\section*{How does the moir\'e period of aligned WS$_2$ on WSe$_2$ respond to twist and strain?}

\textbf{Question.} I am modelling a transistor channel made of one layer of WS$_2$ on one layer of WSe$_2$, with the crystal axes aligned. The lattice constants differ by about 4.1\,\%, so the stack has a moir\'e pattern even at zero twist. I would like to know which way the moir\'e period moves, and by how much, if I change one thing at a time:
\begin{enumerate}
\item twist the WSe$_2$ by 1$^\circ$, in either sense;
\item stretch the WS$_2$ alone by 0.5\,\%, equally in all in-plane directions;
\item stretch the WSe$_2$ alone by the same percentage;
\item stretch both layers by that percentage.
\end{enumerate}
Finally, if the WS$_2$ has been stretched, can a twist bring the old period back? I would like to see the reasoning before the numbers.

\bigskip
\textbf{Answer.} Twisting shortens the period in either sense. Stretching the WS$_2$ lengthens it, stretching the WSe$_2$ shortens it, and stretching both lengthens it by just the applied percentage. A twist can undo the effect of stretched WS$_2$ on the period, but it leaves the pattern rotated.

\subsection*{The period}

Take two rigid, flat hexagonal lattices. WS$_2$ has lattice constant $a$ and WSe$_2$ has $b=(1+s)a$, with $s>0$. The WSe$_2$ is turned counterclockwise by $\theta$ from the aligned orientation, with $|\theta|<30^\circ$.

Write positions in the plane as complex numbers and let the two lattices share a site at the origin. A WS$_2$ site $n$ then has a WSe$_2$ partner at $z=(1+s)e^{i\theta}n$. The offset between the partners is
\begin{equation}
d(z)=z-n=wz,\qquad w=1-\frac{e^{-i\theta}}{1+s}.
\label{offset}
\end{equation}
Extend this linear function to all $z$. The local registry is $d$ up to a WS$_2$ lattice vector, so it repeats whenever $d$ has changed by such a vector. The shortest one has length $a$, and the moir\'e lattice constant is therefore $L=a/|w|$. Since
\begin{equation}
|w|^2=\frac{(1+s)^2+1-2(1+s)\cos\theta}{(1+s)^2}
=\frac{s^2+2(1+s)(1-\cos\theta)}{(1+s)^2},
\end{equation}
the period is
\begin{equation}
L=\frac{(1+s)a}{\sqrt{2(1+s)(1-\cos\theta)+s^2}} .
\label{period}
\end{equation}
For equal lattices, $s=0$ and $\theta\neq0$, this becomes $L=a/(2|\sin(\theta/2)|)$. Putting $s=b/a-1$ into \eqref{period} gives an equivalent form that separates mismatch from twist:
\begin{equation}
\frac{1}{L^2}=\left(\frac1a-\frac1b\right)^2+\frac{4\sin^2(\theta/2)}{ab}.
\label{inverse}
\end{equation}

For the numbers, I assign to each single layer the in-plane lattice constant of its bulk 2H crystal at 300 K: $a=3.153$ \AA\ for WS$_2$ and $b=3.282$ \AA\ for WSe$_2$ (compiled values, arXiv:1605.07067). This assignment is an assumption of the model. It gives $s=0.0409$ and, at zero twist,
\begin{equation}
L_0=\frac{ab}{b-a}=\frac{b}{s}=8.02\ \mathrm{nm}.
\label{aligned}
\end{equation}
The aligned pattern works like a vernier. One period spans $L_0/a=25.4$ cells of WS$_2$ and $L_0/b=24.4$ cells of WSe$_2$, which differ by exactly one. The small gap $b-a$ in the denominator is what makes the period so responsive to strain.

\subsection*{1. Twist the WSe$_2$}

\textit{Reasoning.} Walk away from a point where the sites coincide. The mismatch makes the offset grow along your path, at a rate $s$ per unit length to leading order. A small twist adds a sideways offset at the rate $\theta$, in radians. The two contributions are perpendicular, so they add as squares: the total offset grows faster for either sign of $\theta$, and the registry repeats sooner. The period must fall. The leading-order estimate is
\begin{equation}
\frac{L}{L_0}\approx\frac{1}{\sqrt{1+(\theta/s)^2}},
\end{equation}
which predicts a decrease of 8.0\,\% for 1$^\circ$.

\textit{Calculation.} Dividing \eqref{period} by \eqref{aligned} gives
\begin{equation}
\frac{L}{L_0}=\left[1+\frac{4(1+s)}{s^2}\sin^2\frac{\theta}{2}\right]^{-1/2}
=1-\frac{1+s}{2s^2}\,\theta^2+O(\theta^4).
\label{twist}
\end{equation}
At 1$^\circ$ the period is 7.36 nm, a decrease of 8.31\,\%. The response starts at second order: a twist of 0.1$^\circ$ shortens the period by 0.095\,\%.

The sense of the twist shows up in the orientation of the pattern. The moir\'e vectors are the WS$_2$ lattice vectors divided by $w$, so they are turned clockwise from them by
\begin{equation}
\varphi=\arctan\frac{\sin\theta}{1+s-\cos\theta}.
\label{rotation}
\end{equation}
A counterclockwise twist of 1$^\circ$ thus turns the pattern clockwise by 23.0$^\circ$. Reversing the twist reverses this rotation and leaves $L$ unchanged.

For your transistor, the carrier density that puts one carrier in each moir\'e cell is
\begin{equation}
n=\frac{2}{\sqrt3\,L^2},
\label{density}
\end{equation}
because a hexagonal cell has area $\sqrt3L^2/2$. The twist raises this density by 18.9\,\%.

\subsection*{2. Stretch the WS$_2$ alone}

\textit{Reasoning.} WS$_2$ has the smaller lattice constant, so stretching it brings the two lattices closer together. With strain $\varepsilon$, the gap $b-a$ shrinks by $\varepsilon a$, which is a fraction $\varepsilon/s$ of the gap. For 0.5\,\% strain that fraction is 12.2\,\%. A smaller gap means a longer vernier period, and the gap alone lengthens it by the factor $1/(1-\varepsilon/s)=1.14$.

\textit{Calculation.} Replace $a$ by $(1+\varepsilon)a$ in \eqref{aligned}, including the numerator. For $\varepsilon<s$,
\begin{equation}
\frac{L}{L_0}=\frac{(1+\varepsilon)s}{s-\varepsilon}.
\label{lower}
\end{equation}
The period becomes 9.18 nm, an increase of 14.5\,\%. Compression by the same percentage corresponds to $\varepsilon\to-\varepsilon$ and shortens the period by 11.3\,\%. The two responses are unequal because the gap sits in the denominator.

\subsection*{3. Stretch the WSe$_2$ alone}

\textit{Reasoning.} Now the larger lattice grows, the gap widens and the period falls. The gap increases by $\varepsilon b$, or a fraction $\varepsilon(1+s)/s=12.7\,\%$ of its old value.

\textit{Calculation.} Replacing $b$ by $(1+\varepsilon)b$ in \eqref{aligned} gives
\begin{equation}
\frac{L}{L_0}=\frac{(1+\varepsilon)s}{s+\varepsilon(1+s)}.
\label{upper}
\end{equation}
The period becomes 7.15 nm, a decrease of 10.8\,\%.

\subsection*{4. Stretch both layers}

\textit{Reasoning.} If both lattice constants grow by the same factor, the whole drawing is enlarged by that factor. The number of cells in one moir\'e period stays fixed, so the large responses of cases 2 and 3 must cancel except for the enlargement itself.

\textit{Calculation.} The logarithmic derivatives of \eqref{aligned} are
\begin{equation}
\frac{\partial\ln L_0}{\partial\ln a}=\frac{b}{b-a}=25.4,
\qquad
\frac{\partial\ln L_0}{\partial\ln b}=-\frac{a}{b-a}=-24.4.
\label{slopes}
\end{equation}
Their sum is 1. For finite strain, $L=(1+\varepsilon)L_0$ follows directly from \eqref{aligned}. The period becomes 8.06 nm, an increase of 0.5\,\%.

The lesson is that strain in one layer relative to the other is amplified, while strain shared by both layers is not.

\subsection*{5. Stretch the WS$_2$, then twist}

\textit{Reasoning.} The stretch lengthens the period and a twist shortens it, so the two can compensate. The twist also acts more strongly than in case 1. The stretched stack has the smaller mismatch
\begin{equation}
s'=\frac{1+s}{1+\varepsilon}-1=\frac{s-\varepsilon}{1+\varepsilon},
\label{newmismatch}
\end{equation}
and the coefficient $(1+s)/s^2$ in \eqref{twist} grows as the mismatch falls. To leading order, the old period returns when the squared offset rates match, $(s-\varepsilon)^2+\theta^2\approx s^2$. This gives $|\theta|\approx\sqrt{\varepsilon(2s-\varepsilon)}$, or 1.12$^\circ$.

\textit{Calculation.} With $s'$ in place of $s$, a twist of 1$^\circ$ shortens the period of the stretched stack by 10.5\,\%, compared with 8.31\,\% in case 1. The result is 8.22 nm, still longer than $L_0$.

For full compensation, let $a'=(1+\varepsilon)a$ and let $L_\varepsilon$ be the stretched, untwisted period from \eqref{lower}. Setting $L=L_0$ in \eqref{inverse}, with $a'$ in place of $a$, gives
\begin{equation}
\sin^2\frac{\theta_c}{2}=\frac{a'b}{4}\left(\frac1{L_0^2}-\frac1{L_\varepsilon^2}\right),
\label{compensation}
\end{equation}
so $|\theta_c|=1.12^\circ$. By \eqref{rotation} with $s'$, the restored pattern is turned by 28.6$^\circ$ from the WS$_2$ axes. Its period alone therefore cannot tell you whether the stack is unstrained and aligned or strained and twisted. The orientation can.

The moir\'e period $L$ is plotted against the size of the twist, which may have either sense, for the unstrained stack and for WS$_2$ stretched by 0.5\,\%. The stretched stack starts from the longer period and comes back to $L_0$ at $|\theta_c|=1.12^\circ$. The two curves draw together as the twist grows, so the strain matters most near alignment.

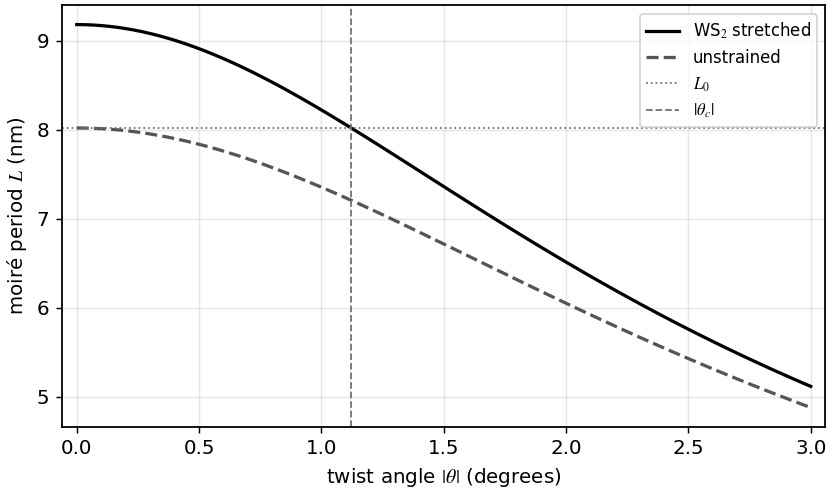

\subsection*{All responses together}

The last column follows from \eqref{density}.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $L$ (nm) & Change of $L$ (\%) & Change of $n$ (\%)\\
\hline
None & 8.02 & 0 & 0\\
Twist by 1$^\circ$ & 7.36 & $-8.31$ & $+18.9$\\
WS$_2$ stretched & 9.18 & $+14.5$ & $-23.7$\\
WSe$_2$ stretched & 7.15 & $-10.8$ & $+25.8$\\
Both stretched & 8.06 & $+0.500$ & $-0.993$\\
WS$_2$ stretched, twist by 1$^\circ$ & 8.22 & $+2.53$ & $-4.87$\\
WS$_2$ stretched, twist by $\theta_c$ & 8.02 & 0 & 0\\
\hline
\end{tabular}
\end{center}